## Does the constraining field give the energy gradient of a non-collinear moment?

**Question.** I want the energy of bcc Fe when one atomic moment is turned by an angle $\theta$ and all the others stay put. The calculation holds each moment direction $\mathbf e_i$ with a Lagrange field $\mathbf B_i$ perpendicular to $\mathbf e_i$. I have read that this field is the energy gradient apart from a factor $M_i$, so that $E(\theta)$ follows from an integral over angle. But the length $M_i$ relaxes while the moment turns. Why is there no term from that change? And does spin dynamics use $+\mathbf B_i$ or $-\mathbf B_i$?

---

**Answer.** With the constraint energy written as $-\mathbf B_i\cdot\mathbf M_i$, the result is

$$\frac{\partial E}{\partial \mathbf e_i}\bigg|_{\perp}=M_i\mathbf B_i ,\qquad \mathbf B_i^{\rm eff}=-\mathbf B_i ,\qquad E(\theta)-E(0)=\int_0^\theta M(\theta')\,B_\theta(\theta')\,d\theta' .$$

The length change drops out because $\mathbf B_i$ has no component along the moment. The length under the integral is still the relaxed one, $M(\theta')$.

### 1. Premises and conventions

- The nuclei are fixed. The variables $x$ describe the electrons, for example through orbital coefficients. They obey conditions $g_k(x)=0$, such as orthonormality and a fixed electron number, which do not contain the $\mathbf e_i$.
- $E(x)$ is the energy without the constraint term. It is smooth and has no explicit dependence on the $\mathbf e_i$. If the electrons have a temperature above zero, their occupations belong to $x$ and $E$ stands for the free energy.
- $\mathbf M_i(x)$ is the spin magnetic moment of atom $i$, obtained by a fixed rule such as integration of the magnetisation over a fixed region. Its length is $M_i$.
- The direction of each $\mathbf M_i$ is prescribed as the unit vector $\mathbf e_i$. Its length is free.
- The constrained minimum changes smoothly with the $\mathbf e_i$, keeps $M_i>0$, and has linearly independent constraint gradients. The method of Lagrange multipliers then applies.

### 2. The constraint and its field

Choose unit vectors $\mathbf u_i,\mathbf v_i$ that form an orthonormal triad with $\mathbf e_i$. The moment lies along the axis of $\mathbf e_i$ when

$$\mathbf u_i\cdot\mathbf M_i(x)=0,\qquad \mathbf v_i\cdot\mathbf M_i(x)=0 ,$$

and the branch with $\mathbf e_i\cdot\mathbf M_i>0$ is taken. These are two scalar conditions per atom, so there are two multipliers, $b_i^u$ and $b_i^v$. Collect them in one vector:

$$\mathbf B_i=b_i^u\mathbf u_i+b_i^v\mathbf v_i ,\qquad \mathbf B_i\cdot\mathbf e_i=0 .$$

The function to be made stationary is

$$\mathcal L=E(x)-\sum_i\mathbf B_i\cdot\mathbf M_i(x)-\sum_k\lambda_k g_k(x).$$

The field is perpendicular because the length was left free: a component along $\mathbf e_i$ would be the multiplier of a condition that has not been imposed.

### 3. The gradient

At the constrained minimum, $\mathcal L$ is stationary against **every** small change $\delta x$, including changes that violate the constraints. Hence

$$\delta E=\sum_i\mathbf B_i\cdot\delta\mathbf M_i+\sum_k\lambda_k\,\delta g_k .\tag{1}$$

Now turn the prescribed directions from $\mathbf e_i$ to $\mathbf e_i+d\mathbf e_i$ and let the electrons move to the new constrained minimum. The resulting $dx$ is one of the changes allowed in (1). Two facts hold along it.

First, the old and the new state both satisfy $g_k=0$, so $dg_k=0$.

Second, both states satisfy $\mathbf M_i=M_i\mathbf e_i$, so

$$d\mathbf M_i=\mathbf e_i\,dM_i+M_i\,d\mathbf e_i .$$

Insert both into (1):

$$dE=\sum_i\left[(\mathbf B_i\cdot\mathbf e_i)\,dM_i+M_i\mathbf B_i\cdot d\mathbf e_i\right]=\sum_i M_i\mathbf B_i\cdot d\mathbf e_i .\tag{2}$$

The length does change, but its term is multiplied by $\mathbf B_i\cdot\mathbf e_i=0$.

Since $|\mathbf e_i|=1$, the vector $d\mathbf e_i$ can be any small vector in the plane perpendicular to $\mathbf e_i$. The transverse gradient and $M_i\mathbf B_i$ both lie in that plane. They have the same scalar product with every $d\mathbf e_i$, so they are equal:

$$\boxed{\;\frac{\partial E}{\partial\mathbf e_i}\bigg|_{\perp}=M_i\mathbf B_i\;}\tag{3}$$

Two consequences follow.

- At the solution $\mathbf B_i\cdot\mathbf M_i=0$. The energies with and without the constraint term therefore have the same value there.
- If the length is prescribed too, the field acquires a component $B_i^{\parallel}$ along $\mathbf e_i$, and the same steps give $dE=\sum_i(B_i^{\parallel}dM_i+M_i\mathbf B_i^{\perp}\cdot d\mathbf e_i)$. A path on which the prescribed length varies then needs the additional integral of $B_i^{\parallel}dM_i$.

### 4. The sign in spin dynamics

In adiabatic spin dynamics the electrons follow the moment directions, and the equation of motion is taken as

$$\frac{d\mathbf e_i}{dt}=-\gamma\,\mathbf e_i\times\mathbf B_i^{\rm eff},\qquad \mathbf B_i^{\rm eff}=-\frac1{M_i}\frac{\partial E}{\partial\mathbf e_i}\bigg|_{\perp},\qquad\gamma>0 .$$

Equation (3) gives at once

$$\mathbf B_i^{\rm eff}=-\mathbf B_i .\tag{4}$$

The constraining field balances the torque of the rest of the crystal, and the effective field is what it balances. This can be checked on the quantum equation of motion.

Take a finite basis of orthonormal local orbitals and a mean-field Hamiltonian $\hat h$. The moment operator of site $i$ is $\hat{\mathbf M}_i=-\gamma\hat{\mathbf S}_i$, where $\hat{\mathbf S}_i$ is the spin operator on the orbitals of that site. From $[\hat S^a,\hat S^b]=i\hbar\,\epsilon_{abc}\hat S^c$ it follows that

$$[\hat M_i^a,\hat M_i^b]=-i\hbar\gamma\,\epsilon_{abc}\hat M_i^c ,$$

with summation over repeated component indices. Operators of different sites commute.

The constrained stationary state has a one-particle density matrix $\rho$ that commutes with $\hat h'=\hat h-\sum_j\mathbf B_j\cdot\hat{\mathbf M}_j$. The cyclic property of the trace then gives $\mathrm{tr}(\rho[\hat h',\hat M_i^a])=0$. Switch the constraint off. At that instant $\hat h$ alone drives the motion, and

$$\frac{d M_i^a}{dt}=\frac i\hbar\,\mathrm{tr}\big(\rho[\hat h,\hat M_i^a]\big)=\frac i\hbar\,B_i^b\,\mathrm{tr}\big(\rho[\hat M_i^b,\hat M_i^a]\big)=\gamma\,\epsilon_{bac}B_i^bM_i^c=\gamma\,(\mathbf M_i\times\mathbf B_i)^a .$$

This is $-\gamma\,\mathbf M_i\times(-\mathbf B_i)$, in agreement with (4).

### 5. Integration over the angle

Let one moment turn in the $xz$ plane while the directions of all the others are held. Write

$$\mathbf e=(\sin\theta,0,\cos\theta),\qquad \mathbf e_\theta=\frac{d\mathbf e}{d\theta}=(\cos\theta,0,-\sin\theta).$$

The other moments have $d\mathbf e_j=0$. Their constraining fields may be non-zero, but they contribute nothing to (2). With $B_\theta=\mathbf B\cdot\mathbf e_\theta$ for the turned moment,

$$\frac{dE}{d\theta}=M(\theta)B_\theta(\theta),\qquad E(\theta)-E(0)=\int_0^\theta M(\theta')B_\theta(\theta')\,d\theta' .\tag{5}$$

A component of $\mathbf B$ along $y$ does not enter, because the path has no displacement in that direction.

### 6. A model in which the length relaxes

To see (5) at work, take the moment vector $\mathbf M$ itself as the electronic variable, with the model energy

$$E(\mathbf M)=\frac{(M-m_1)^2}{2\chi}-H\,\hat{\mathbf z}\cdot\mathbf M ,\qquad m_1,\chi,H>0.$$

Here $H$ is the exchange field of the held neighbours, whose moments point along $\hat{\mathbf z}$. The length that the atom would adopt without this field is $m_1$, and $\chi$ is its longitudinal susceptibility.

There are no conditions $g_k$, so (1) reads $\partial E/\partial\mathbf M=\mathbf B$. With $\hat{\mathbf z}=\cos\theta\,\mathbf e-\sin\theta\,\mathbf e_\theta$ this becomes

$$\left(\frac{M-m_1}{\chi}-H\cos\theta\right)\mathbf e+H\sin\theta\,\mathbf e_\theta=B_\theta\,\mathbf e_\theta .$$

The two components give

$$M(\theta)=m_1+\chi H\cos\theta,\qquad B_\theta(\theta)=H\sin\theta .\tag{6}$$

For $0\le\theta\le\pi/2$ the length is positive, and the curvature $1/\chi>0$ at fixed direction makes it a minimum. The effective field $-\mathbf B=-H\sin\theta\,\mathbf e_\theta$ is the transverse part of $H\hat{\mathbf z}$. For $\theta>0$ a turn of the moment along it, towards the neighbours' direction, lowers the energy by (5).

Now obtain the energy in two ways. Direct substitution of (6) into the model energy gives

$$E(\theta)=-m_1H\cos\theta-\tfrac12\chi H^2\cos^2\theta ,$$

and therefore

$$E(\theta)-E(0)=m_1H(1-\cos\theta)+\tfrac12\chi H^2\sin^2\theta .\tag{7}$$

The field integral gives

$$\int_0^\theta(m_1+\chi H\cos\theta')\,H\sin\theta'\,d\theta'=m_1H(1-\cos\theta)+\tfrac12\chi H^2\sin^2\theta ,$$

which is the same expression.

### 7. Numbers for one rotated moment in bcc Fe

Three inputs fix the model.

**Length at $\theta=0$.** I use the compiled spin moment $M_0=$ 2.13 $\mu_B$ per atom (Ekholm 2018).

**Exchange field.** I assume that the curvature of $E(\theta)$ at $\theta=0$ equals the exchange sum $J_0$ of a classical Heisenberg model treated in mean field. With $E=-\frac12\sum_{i\ne j}J_{ij}\mathbf e_i\cdot\mathbf e_j$ and $J_0=\sum_jJ_{ij}$, turning one moment in the aligned state costs $J_0(1-\cos\theta)$, which has curvature $J_0$.

In mean field, a moment at angle $\vartheta$ to the mean magnetisation has energy $-J_0m\cos\vartheta$, where $m=\langle\cos\vartheta\rangle$. To first order in $m$, the Boltzmann average is

$$m=\frac{J_0m}{k_BT}\,\langle\cos^2\vartheta\rangle_0=\frac{J_0m}{3k_BT},$$

where the subscript 0 denotes the average over all directions with equal weight. A non-zero $m$ satisfies this at $T=T_C$ if $J_0=3k_BT_C$. The compiled Curie temperature $T_C=$ 1043 K (Marian Arale Brännvall 2024) gives $J_0=$ 270 meV. By (5) and (6) the model curvature at $\theta=0$ is $M_0H$, so $H=J_0/M_0=$ 2190 T.

**Softness of the length.** I assume that the moment is shorter by the fraction $\eta=$ 0.1 at $\theta=\pi/2$ than at $\theta=0$. By (6) this means $\chi H=\eta M_0$ and $m_1=(1-\eta)M_0$.

Equations (6) and (7) then give:

| $\theta$ | $M$ ($\mu_B$) | $B_\theta$ (T) | $E(\theta)-E(0)$ (meV) |
|---|---|---|---|
| $\pi/6$ | 2.10 | 1090 | 35.9 |
| $\pi/3$ | 2.02 | 1890 | 131 |
| $\pi/2$ | 1.92 | 2190 | 256 |

At $\theta=\pi/2$ the effective field has the magnitude in the last row and points along $+\hat{\mathbf z}$.

The last row also shows why $M$ must stay under the integral. With the length frozen at $M_0$, the same fields would give $M_0\int_0^{\pi/2}H\sin\theta\,d\theta=J_0$. The correct integral is $J_0(1-\eta/2)$, which is lower by 13.5 meV. For this model of a rotated Fe moment, turning it through a right angle therefore costs **256 meV**.

The plot below shows the field integral as a function of the upper angle, once with the relaxed length $M(\theta)$ and once with the length frozen at $M_0$, both with the same fields and with $\eta=$ 0.1. The two curves nearly coincide at small angles. They separate as the moment turns further, with the frozen length giving the higher energy.

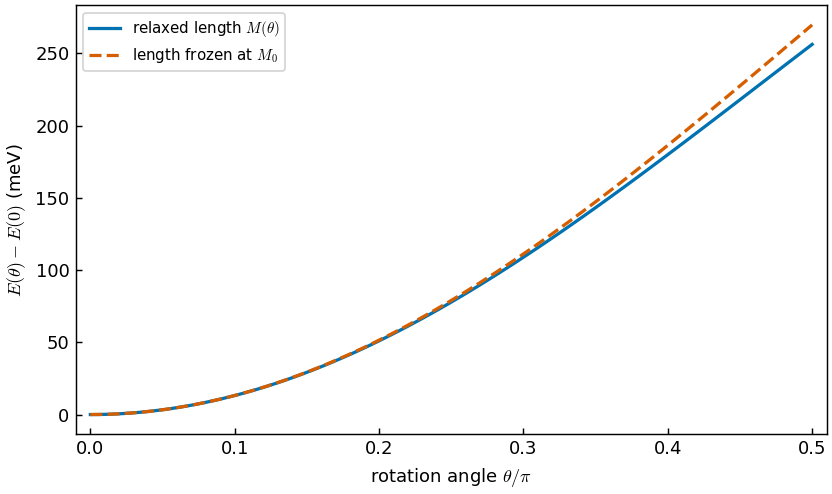

